Worked problem: gas-phase transfer and the thickness of a dry oxide grown in dilute oxygen

PROBLEM

A bare silicon wafer is oxidised in a lamp-heated single-wafer chamber at 1050 °C. The gas is 1 percent O₂ in N₂ at a total pressure of 1 atm. The gas reaches the edge of the wafer less readily than the centre. Temperature and bulk gas composition are the same over the whole wafer, and the film follows the linear-parabolic law from zero thickness.

The thickness x is the oxide volume per unit wafer area, so a difference smaller than an atomic spacing is a difference between averages. Subscripts c and e denote centre and edge, and Δ means edge minus centre.

The model oxide has these assumed parameters:

Diffusivity of O₂ in the oxide: D = 10⁻⁸ cm²/s
Henry constant, defined by C = H p: H = 5 × 10¹⁶ cm⁻³ atm⁻¹
Interface reaction coefficient: k = 10⁻³ cm/s
O₂ molecules consumed per unit volume of oxide: N = 2.2 × 10²² cm⁻³
Gas-phase transfer coefficient at the centre: h_Gc = 5 cm/s
Gas-phase transfer coefficient at the edge: h_Ge = 4 cm/s

(a) How long does the centre take to reach 2 nm?
(b) How much thinner is the edge at that time, and what limit does this difference approach as the film thickens?
(c) A reading gives an edge thinner by δ = 0.02 nm when the centre is at 2 nm. Can the stated transfer coefficients account for it? If not, what edge coefficient would be required?

SOLUTION

1. The growth law

Let p be the O₂ pressure in the bulk gas and p_s its value at the oxide surface. With ideal-gas concentrations p/(k_B T), the flux of molecules through the gas is

F = h_G (p − p_s)/(k_B T).

Henry's law gives C* = H p for the concentration in equilibrium with the bulk gas, and C₀ = H p_s for the concentration just inside the oxide. Hence

F = h (C* − C₀), with h = h_G/(H k_B T).

In the steady state the same flux crosses the oxide and is consumed at the silicon interface, where the concentration is C_i and the reaction is first order:

F = D (C₀ − C_i)/x = k C_i.

The three concentration drops are F/h, F x/D and F/k. They add up to C*, so

F = C*/(1/h + 1/k + x/D).

Each unit volume of oxide takes up N molecules, so dx/dt = F/N. Integration from x = 0 at t = 0 gives

x² + A x = B t, with A = 2D(1/k + 1/h) and B = 2D C*/N.

Of these two coefficients, A alone contains h.

2. The thickness difference

Centre and edge share t and B. Therefore

x_e² + A_e x_e = x_c² + A_c x_c.

Put A_e = A_c + 2D Δ(1/h) and collect the terms in Δx = x_e − x_c:

Δx = −2D x_c Δ(1/h)/(x_c + x_e + A_e).

This holds for a finite change. For a small change, x_e and A_e in the denominator tend to x_c and A_c, which leaves

dx = −2D x d(1/h)/(2x + A).

The factor 2x/(2x + A) rises with x from 0 towards 1. The magnitude of dx therefore stays below D |d(1/h)| and approaches it for x much larger than A.

The same bound holds for a finite change. Let the edge have the larger 1/h, so that x_e < x_c. Since x_e(x_e + A_e) = x_c(x_c + A_c), it follows that x_e + A_e > x_c + A_c > x_c. The denominator of the finite formula then exceeds 2x_c, and |Δx| < D Δ(1/h). If the centre has the larger 1/h, the two labels are exchanged.

3. Part (a): the time

The temperature is T = (1050 + 273.15) K = 1323.15 K, and k_B T = 1.80 × 10⁻¹⁹ atm cm³. The product

H k_B T = 0.00901

has no unit, because cm⁻³ atm⁻¹ multiplies atm cm³. The transfer resistances are

1/h_c = H k_B T/h_Gc = 0.00180 s/cm,
1/h_e = H k_B T/h_Ge = 0.00225 s/cm.

The reaction resistance is 1/k = 1000 s/cm. With D in cm²/s, the product of D and a resistance is a length in cm:

A_c = 2D(1/k + 1/h_c) = 2.00 × 10⁻⁵ cm = 200 nm.

The O₂ pressure is p = 0.0100 atm, which gives C* = H p = 5.00 × 10¹⁴ cm⁻³ and

B = 2D C*/N = 4.55 × 10⁻¹⁶ cm²/s.

The centre reaches 2 nm after

t = (x_c² + A_c x_c)/B = 8890 s = 2.47 h.

4. Part (b): the difference and its limit

The resistance difference is

Δ(1/h) = 4.51 × 10⁻⁴ s/cm.

The limiting magnitude is

D Δ(1/h) = 4.51 × 10⁻¹² cm = 4.51 × 10⁻⁵ nm.

At x_c = 2 nm the fraction of this limit that is reached is 2x_c/(2x_c + A_c) = 0.0196. The small-change formula then gives

Δx = −8.84 × 10⁻⁷ nm,

where the minus sign means a thinner edge.

For longer growth under the same conditions, the law gives the following times and magnitudes:

x_c = 2 nm: t = 2.47 h, |Δx| = 8.84 × 10⁻⁷ nm, fraction of limit 0.0196
x_c = 20 nm: t = 26.9 h, |Δx| = 7.51 × 10⁻⁶ nm, fraction of limit 0.167
x_c = 200 nm: t = 489 h, |Δx| = 3.00 × 10⁻⁵ nm, fraction of limit 0.667
x_c = 2000 nm: t = 2.69 × 10⁴ h, |Δx| = 4.29 × 10⁻⁵ nm, fraction of limit 0.952

The O₂ pressure enters B and hence the time, but it is absent from the formula for Δx at a given thickness. With the transfer coefficients held fixed, diluting the oxygen lengthens the growth without changing the thickness difference at a given x_c.

5. Part (c): the reading

The reading of 0.02 nm exceeds the limit D Δ(1/h) by a factor of 444. In this model the stated transfer coefficients cannot account for it at any growth time.

The thickness difference rises with x_c and levels off at the limit D Δ(1/h), far below the reading δ = 0.02 nm. The curve is |Δx| from the small-change formula against the centre thickness, on logarithmic axes. The temperature is held at 1050 °C, the transfer coefficients at h_Gc = 5 cm/s and h_Ge = 4 cm/s, and D, H and k at their assumed values.

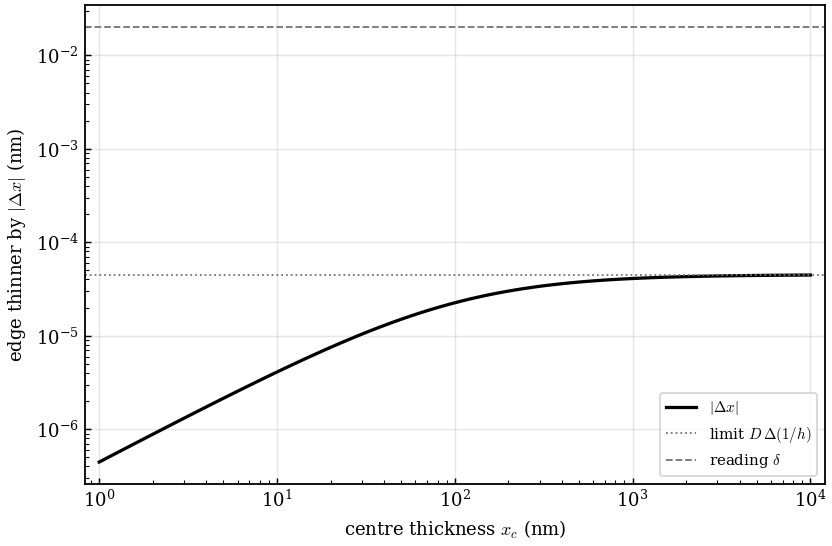

To find the coefficient that would, set Δx = −δ in the finite formula, with x_e = x_c − δ and A_e = A_c + 2D Δ(1/h). Solving for the resistance difference gives

Δ(1/h) = δ(2x_c − δ + A_c)/[2D(x_c − δ)] = 10.3 s/cm.

The units are cm² divided by (cm²/s) cm, which is s/cm. The edge would need

h_Ge = H k_B T/[1/h_c + Δ(1/h)] = 8.75 × 10⁻⁴ cm/s,

which is smaller than the assumed edge value by a factor of 4570.

ANSWERS

(a) The centre reaches 2 nm after 2.47 h.
(b) The edge is then thinner by 8.84 × 10⁻⁷ nm, and the difference approaches 4.51 × 10⁻⁵ nm as the film thickens.
(c) The stated coefficients cannot account for the reading. It would require an edge coefficient of 8.75 × 10⁻⁴ cm/s.